\section{Nuclear stopping in reduced form: 80 keV arsenic in germanium}

\subsection*{Problem}

An arsenic ion ($Z_1=33$, $M_1=74.92$ amu) with kinetic energy $E=80$ keV moves through a target of germanium atoms ($Z_2=32$, $M_2=72.63$ amu). Treat the target as a model solid whose atoms are placed at random, with an assumed number density $N=44\ \mathrm{nm^{-3}}$. The ion meets the atoms one at a time. Each atom is free and at rest before the collision, and each collision is elastic and obeys classical, non-relativistic mechanics. The energy given to the recoiling atoms is the nuclear loss; loss to electrons is not part of the model.

At separation $r$ the ion and an atom repel each other with the screened Coulomb energy
\begin{equation}
V(r)=\frac{Z_1Z_2e^2}{r}\,\Phi\!\left(\frac{r}{a}\right).
\label{eq:V}
\end{equation}
Here $e^2=q^2/(4\pi\epsilon_{\mathrm{vac}})=1.440\ \mathrm{eV\,nm}$, with $q$ the elementary charge and $\epsilon_{\mathrm{vac}}$ the vacuum permittivity. For the screening length assume Lindhard's form
\begin{equation}
a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{\bigl(Z_1^{2/3}+Z_2^{2/3}\bigr)^{1/2}},
\label{eq:a}
\end{equation}
where $a_0=0.05292$ nm is the Bohr radius. The screening function $\Phi(\xi)$ of $\xi=r/a$ is taken to be common to all ion--atom pairs. The ratio $\Phi(\xi)/\xi$ is to fall with negative slope from infinity at $\xi=0$ to zero at $\xi\to\infty$, fast enough for the mean energy loss to be finite. Two model functions are considered. The first gives an inverse-square potential,
\begin{equation}
\Phi(\xi)=\frac{k}{\xi},
\label{eq:inv}
\end{equation}
with the assumed constant $k=0.5$. The second has the Moli\`ere form
\begin{equation}
\Phi(\xi)=\sum_{i=1}^{3}c_i\exp(-d_i\xi),
\label{eq:mol}
\end{equation}
with the assumed coefficients $(c_1,c_2,c_3)=(0.35,\ 0.55,\ 0.10)$ and $(d_1,d_2,d_3)=(0.3,\ 1.2,\ 6.0)$. All numerical results below belong to these models.

\begin{enumerate}
\item[(a)] Find a reduced energy $\varepsilon$ and a reduced path length $\rho$ in terms of which the mean nuclear loss reads $-d\varepsilon/d\rho=s_n(\varepsilon)$, with one function $s_n$ for all pairs. Express the nuclear stopping cross-section $S_n$ through $s_n$.
\item[(b)] Evaluate $\varepsilon$ and the units of energy, length and stopping cross-section for the arsenic ion.
\item[(c)] Find $s_n$, $S_n$ and the path length to rest for the inverse-square potential, treating the loss as continuous.
\item[(d)] Find $s_n$, $S_n$ and the mean loss per unit path for the Moli\`ere function, and the mean loss over a path $\Delta x=2$ nm to first order in $\Delta x$.
\item[(e)] At what energy does a boron ion ($Z_1=5$, $M_1=11.01$ amu) in the same target have the same $\varepsilon$? Obtain its stopping cross-section from the result of (d).
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The reduced form}

\emph{Energy transfer.} Let $v$ be the speed of the ion, so that $E=M_1v^2/2$. The centre of mass moves with speed $v_c=M_1v/(M_1+M_2)$. With the reduced mass $\mu=M_1M_2/(M_1+M_2)$, the energy of relative motion is
\begin{equation}
E_c=\frac12\mu v^2=\frac{M_2}{M_1+M_2}\,E .
\label{eq:Ec}
\end{equation}
In the centre-of-mass frame the target atom has speed $v_c$ both before and after the collision, and its velocity is turned through the deflection angle $\theta$. The change of its velocity therefore has magnitude $2v_c\sin(\theta/2)$. Since the atom starts at rest in the laboratory, this is its recoil speed there, and it receives the energy
\begin{equation}
T=2M_2v_c^2\sin^2\frac{\theta}{2}=\gamma E\sin^2\frac{\theta}{2},
\qquad
\gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.
\label{eq:T}
\end{equation}

\emph{Deflection angle.} Let $p$ be the impact parameter and $\psi$ the polar angle of the relative position vector. Conservation of angular momentum and of energy gives
\begin{equation}
r^2\dot\psi=vp,
\qquad
\dot r^2=v^2\left[1-\frac{V(r)}{E_c}-\frac{p^2}{r^2}\right].
\end{equation}
The bracket increases monotonically with $r$ and has a single zero, the distance of closest approach $r_0$. The incoming and outgoing branches of the orbit sweep equal polar angles, each the integral of $|\dot\psi/\dot r|$ from $r_0$ to infinity. The deflection is $\pi$ minus their sum:
\begin{equation}
\theta=\pi-2p\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{1-V(r)/E_c-p^2/r^2}} .
\label{eq:theta}
\end{equation}

\emph{Mean loss.} Let $x$ be the length measured along the path of the ion. In a random target the mean number of atoms met in $dx$ with impact parameters between $p$ and $p+dp$ is $N\,2\pi p\,dp\,dx$. Each takes the energy $T$, so the mean loss per unit path, or stopping power, is
\begin{equation}
-\frac{dE}{dx}=NS_n(E),
\qquad
S_n(E)=\int_0^\infty T\,2\pi p\,dp .
\label{eq:Sdef}
\end{equation}
The stopping cross-section $S_n$ has the dimension of energy times area.

\emph{Scaling.} Measure lengths in units of $a$, writing $\beta=p/a$ and $\xi_0=r_0/a$. By Eqs.~\eqref{eq:V} and \eqref{eq:Ec}, $V/E_c=\Phi(\xi)/(\varepsilon\xi)$, where
\begin{equation}
\varepsilon=\frac{aM_2E}{Z_1Z_2e^2(M_1+M_2)}=\frac{E}{E_*},
\qquad
E_*=\frac{Z_1Z_2e^2}{a}\,\frac{M_1+M_2}{M_2}.
\label{eq:eps}
\end{equation}
Thus $\varepsilon$ is the energy of relative motion divided by the unscreened Coulomb energy at $r=a$. Equation~\eqref{eq:theta} becomes
\begin{equation}
\theta(\varepsilon,\beta)=\pi-2\beta\int_{\xi_0}^{\infty}
\frac{d\xi}{\xi^2\sqrt{1-\Phi(\xi)/(\varepsilon\xi)-\beta^2/\xi^2}} .
\label{eq:thetared}
\end{equation}
The charges and masses have been absorbed into $\varepsilon$ and $\beta$. For a common $\Phi$, the dimensionless quantity
\begin{equation}
s_n(\varepsilon)=\varepsilon\int_0^\infty\sin^2\frac{\theta(\varepsilon,\beta)}{2}\;2\beta\,d\beta
\label{eq:sn}
\end{equation}
is therefore the same function of $\varepsilon$ for every pair. Inserting Eq.~\eqref{eq:T} in Eq.~\eqref{eq:Sdef} gives $S_n=\pi a^2\gamma E\,s_n/\varepsilon=\pi a^2\gamma E_*s_n$. With $\gamma$ and $E_*$ written out, this is
\begin{equation}
S_n=S_*\,s_n(\varepsilon),
\qquad
S_*=4\pi aZ_1Z_2e^2\,\frac{M_1}{M_1+M_2}.
\label{eq:Sn}
\end{equation}
Dividing the loss equation \eqref{eq:Sdef} by $E_*$ gives $-d\varepsilon/dx=\pi a^2\gamma Ns_n$. The remaining factor is absorbed by the reduced path length
\begin{equation}
\rho=\pi a^2\gamma Nx=\frac{x}{L},
\qquad
L=\frac{1}{\pi a^2\gamma N},
\label{eq:rho}
\end{equation}
which leaves Lindhard's reduced form
\begin{equation}
-\frac{d\varepsilon}{d\rho}=s_n(\varepsilon).
\label{eq:red}
\end{equation}
Equations~\eqref{eq:Sn} and \eqref{eq:red} are equivalent, because $NS_*=E_*/L$. They hold for classical, non-relativistic, elastic binary collisions with free atoms at rest in a random target, and for a common screening function of $r/a$. The particular choice \eqref{eq:a} of the screening length did not enter their derivation.

\subsubsection*{(b) The scales for arsenic in germanium}

The screening length and the Coulomb strength are
\begin{align}
a&=\frac{0.8853\times 0.05292\ \mathrm{nm}}{\sqrt{20.37}}=0.01038\ \mathrm{nm},\\
Z_1Z_2e^2&=33\times 32\times 1.440\ \mathrm{eV\,nm}=1521\ \mathrm{eV\,nm}.
\end{align}
The mass factors are $M_1/(M_1+M_2)=0.5078$, $M_2/(M_1+M_2)=0.4922$ and $\gamma=0.9998$. Equations~\eqref{eq:eps}, \eqref{eq:Sn} and \eqref{eq:rho} then give
\begin{align}
E_*&=\frac{1521\ \mathrm{eV\,nm}}{0.01038\ \mathrm{nm}\times 0.4922}=297.6\ \mathrm{keV},\\
S_*&=4\pi\times 0.01038\ \mathrm{nm}\times 1521\ \mathrm{eV\,nm}\times 0.5078
=100.7\ \mathrm{eV\,nm^2},\\
L&=\frac{1}{\pi\,(0.01038\ \mathrm{nm})^2\times 0.9998\times 44\ \mathrm{nm^{-3}}}=67.1\ \mathrm{nm}.
\end{align}
The reduced energy of the ion is
\begin{equation}
\varepsilon=\frac{80\ \mathrm{keV}}{297.6\ \mathrm{keV}}=0.269.
\end{equation}

\subsubsection*{(c) Inverse-square potential}

We first put Eqs.~\eqref{eq:thetared} and \eqref{eq:sn} in a form that serves for both screening functions, labelling each collision by $\xi_0$ instead of $\beta$. The radicand in Eq.~\eqref{eq:thetared} vanishes at $\xi_0$, so
\begin{equation}
\beta^2=\xi_0^2(1-w),
\qquad
w=\frac{\Phi(\xi_0)}{\varepsilon\xi_0}.
\label{eq:beta}
\end{equation}
A head-on collision has $w=1$, which defines the smallest distance of approach $\xi_m$ through $\Phi(\xi_m)/\xi_m=\varepsilon$. For $\xi_0>\xi_m$ both factors in $\beta^2$ increase with $\xi_0$, so $\beta$ runs once from zero to infinity.

In Eq.~\eqref{eq:thetared} substitute $\xi=\xi_0/u$ and eliminate $\beta^2$ with Eq.~\eqref{eq:beta}. The radicand becomes $(1-u^2)G$, with
\begin{equation}
G(\xi_0,u)=1+\frac{u\,\bigl[u\,\Phi(\xi_0)-\Phi(\xi_0/u)\bigr]}{\varepsilon\xi_0\,(1-u^2)} .
\label{eq:G}
\end{equation}
The further substitution $u=\cos\chi$ removes the factor $1-u^2$ and gives
\begin{equation}
\theta=\pi-2\sqrt{1-w}\int_0^{\pi/2}\frac{d\chi}{\sqrt{G(\xi_0,\cos\chi)}} .
\label{eq:thetaG}
\end{equation}
Differentiating Eq.~\eqref{eq:beta}, with a prime for the derivative of $\Phi$, turns Eq.~\eqref{eq:sn} into
\begin{equation}
s_n=\varepsilon\int_{\xi_m}^{\infty}\sin^2\frac{\theta}{2}
\left[2\xi_0-\frac{\Phi(\xi_0)+\xi_0\Phi'(\xi_0)}{\varepsilon}\right]d\xi_0 .
\label{eq:snxi}
\end{equation}

For the function \eqref{eq:inv} the square bracket in Eq.~\eqref{eq:G} vanishes, and $G=1$. With $t=\sqrt{1-w}$ the deflection is $\theta=\pi(1-t)$. Since $w=k/(\varepsilon\xi_0^2)$, Eq.~\eqref{eq:beta} gives $\beta^2=(k/\varepsilon)\,t^2/(1-t^2)$, and $\varepsilon$ cancels from Eq.~\eqref{eq:sn}:
\begin{equation}
s_n=k\int_0^1\frac{2t\cos^2(\pi t/2)}{(1-t^2)^2}\,dt
=k\left[-1+\frac{\pi}{2}\int_0^1\frac{\sin\pi t}{1-t^2}\,dt\right].
\end{equation}
The second form follows by parts, because $2t/(1-t^2)^2$ is the derivative of $1/(1-t^2)$; the boundary term vanishes at $t=1$ and contributes $-1$ at $t=0$. Now split $1/(1-t^2)$ into half the sum of $1/(1-t)$ and $1/(1+t)$. In terms of the sine integral $\mathrm{Si}(z)=\int_0^z(\sin y/y)\,dy$, these two fractions multiplied by $\sin\pi t$ integrate to $\mathrm{Si}(\pi)$ and $\mathrm{Si}(\pi)-\mathrm{Si}(2\pi)$. Hence
\begin{equation}
s_n=k\left\{\frac{\pi}{4}\bigl[2\,\mathrm{Si}(\pi)-\mathrm{Si}(2\pi)\bigr]-1\right\}
=0.7952\,k=0.398.
\end{equation}
For this potential the stopping cross-section is independent of energy:
\begin{equation}
S_n=100.7\ \mathrm{eV\,nm^2}\times 0.398=40.0\ \mathrm{eV\,nm^2}.
\end{equation}
If the ion loses energy continuously at the mean rate, Eq.~\eqref{eq:red} makes its reduced energy fall linearly with $\rho$. It comes to rest at $\rho=\varepsilon/s_n=0.676$, that is, after
\begin{equation}
x=L\rho=67.1\ \mathrm{nm}\times 0.676=45.4\ \mathrm{nm}.
\end{equation}
This length is measured along the deflected path.

\subsubsection*{(d) Moli\`ere screening}

With the function \eqref{eq:mol} and $\varepsilon=0.269$, the head-on condition has the root $\xi_m=1.31$, a separation of $13.6$ pm. As $u\to1$, $G$ tends to $1-(\Phi+\xi_0\Phi')/(2\varepsilon\xi_0)$, which equals $(d\beta^2/d\xi_0)/(2\xi_0)$ and is positive. The integrand of Eq.~\eqref{eq:thetaG} is thus finite at the turning point, and the integral can be evaluated by the midpoint rule in $\chi$.

The table lists $\beta$ and $p=a\beta$ from Eq.~\eqref{eq:beta}, $\theta$ from Eq.~\eqref{eq:thetaG} and $T$ from Eq.~\eqref{eq:T}. Its last column is the fraction $F$ of the integral \eqref{eq:snxi} accumulated between $\xi_m$ and $\xi_0$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\xi_0$ & $\beta$ & $p$ (pm) & $\theta$ (rad) & $T$ (keV) & $F$ (\%)\\
\hline
$\xi_m$ & $0$ & $0$ & $\pi$ & $80.0$ & $0$\\
$3/2$ & $0.705$ & $7.32$ & $1.65$ & $43.0$ & $25.8$\\
$2$ & $1.48$ & $15.4$ & $0.817$ & $12.6$ & $60.9$\\
$3$ & $2.69$ & $27.9$ & $0.343$ & $2.32$ & $85.2$\\
$5$ & $4.85$ & $50.3$ & $0.112$ & $0.252$ & $96.6$\\
$8$ & $7.94$ & $82.4$ & $0.0327$ & $0.0214$ & $99.5$\\
\hline
\end{tabular}
\end{center}

Numerical quadrature of Eq.~\eqref{eq:snxi} gives
\begin{equation}
s_n(0.269)=0.378,
\end{equation}
which is $0.952$ times the inverse-square value. Restoring the units with Eqs.~\eqref{eq:Sn} and \eqref{eq:Sdef},
\begin{align}
S_n&=100.7\ \mathrm{eV\,nm^2}\times 0.378=38.1\ \mathrm{eV\,nm^2},\\
-\frac{dE}{dx}&=44\ \mathrm{nm^{-3}}\times 38.1\ \mathrm{eV\,nm^2}=1.68\ \mathrm{keV/nm}.
\end{align}
The path $\Delta x=2$ nm corresponds to $\Delta\rho=\Delta x/L=0.0298$. To first order in $\Delta\rho$, Eq.~\eqref{eq:red} gives the mean loss
\begin{equation}
E_*s_n\Delta\rho=297.6\ \mathrm{keV}\times 0.378\times 0.0298=3.35\ \mathrm{keV},
\end{equation}
or $4.2\,\%$ of the initial energy.

This mean is an average over discrete transfers. According to the table, collisions with $p<27.9$ pm each transfer more than $2.32$ keV and together supply $85.2\,\%$ of $S_n$. Their mean free path is $1/(N\pi p^2)=9.27$ nm, which is longer than $\Delta x$. More than half of the mean loss over $\Delta x$ therefore comes from collisions that occur, on average, less than once on that path.

Why do the two screening functions give nearly the same stopping cross-section for arsenic at 80 keV? The plot shows the transfer $T$ against the impact parameter $p$, as a curve for the inverse-square potential with $k=0.5$ and as points for the Moli\`ere values of the table. The two lie close together out to $p=50.3$ pm, a range that supplies $96.6\,\%$ of the Moli\`ere $S_n$; the Moli\`ere transfer falls clearly below the curve only at the last point, where the collisions add little to the loss.

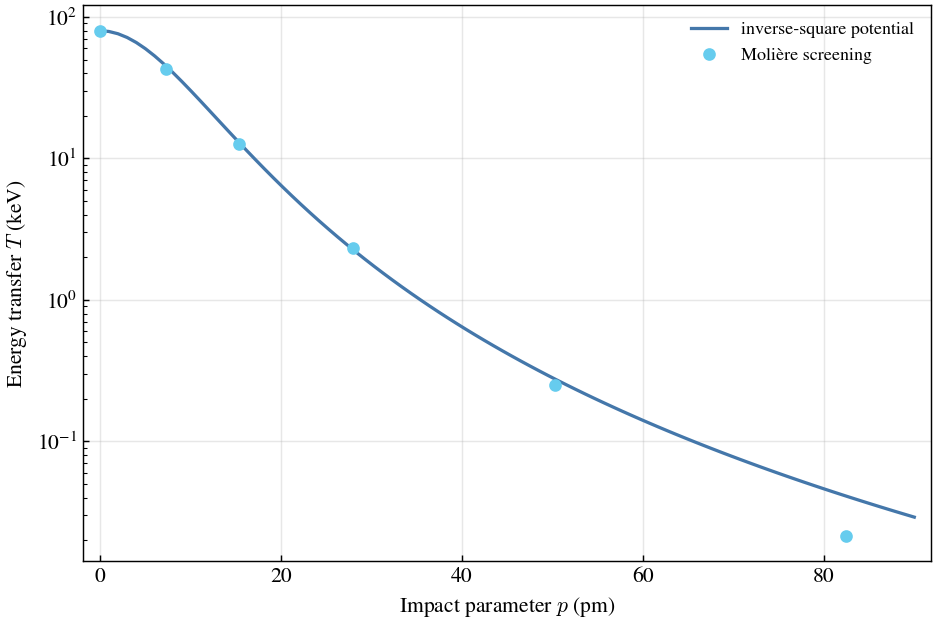

\subsubsection*{(e) Transfer of the result to boron}

For boron in the same target, Eq.~\eqref{eq:a} gives $a=0.01299$ nm. The Coulomb strength is $Z_1Z_2e^2=230.4\ \mathrm{eV\,nm}$, and the mass factors are $M_1/(M_1+M_2)=0.1316$ and $\gamma=0.4572$. The three scales become
\begin{equation}
E_*=20.42\ \mathrm{keV},
\qquad
S_*=4.952\ \mathrm{eV\,nm^2},
\qquad
L=93.7\ \mathrm{nm}.
\end{equation}
The boron ion has the reduced energy of the arsenic ion when
\begin{equation}
E=0.269\times 20.42\ \mathrm{keV}=5.49\ \mathrm{keV}.
\end{equation}
At this energy Eq.~\eqref{eq:thetared} gives the same deflection at each $\beta$ for both ions. The columns $\beta$, $\theta$ and $F$ of the table therefore carry over, and so does $s_n=0.378$. The transfers $T$ scale with $\gamma E$ and are multiplied by $0.0314$. For boron at $5.49$ keV the model with Moli\`ere screening thus gives
\begin{align}
S_n&=4.952\ \mathrm{eV\,nm^2}\times 0.378=1.87\ \mathrm{eV\,nm^2},\\
-\frac{dE}{dx}&=44\ \mathrm{nm^{-3}}\times 1.87\ \mathrm{eV\,nm^2}=82.4\ \mathrm{eV/nm}.
\end{align}
The stopping cross-section of the arsenic ion is $20.3$ times that of the boron ion, the ratio of their units $S_*$, while both lose reduced energy at the same rate $-d\varepsilon/d\rho=0.378$.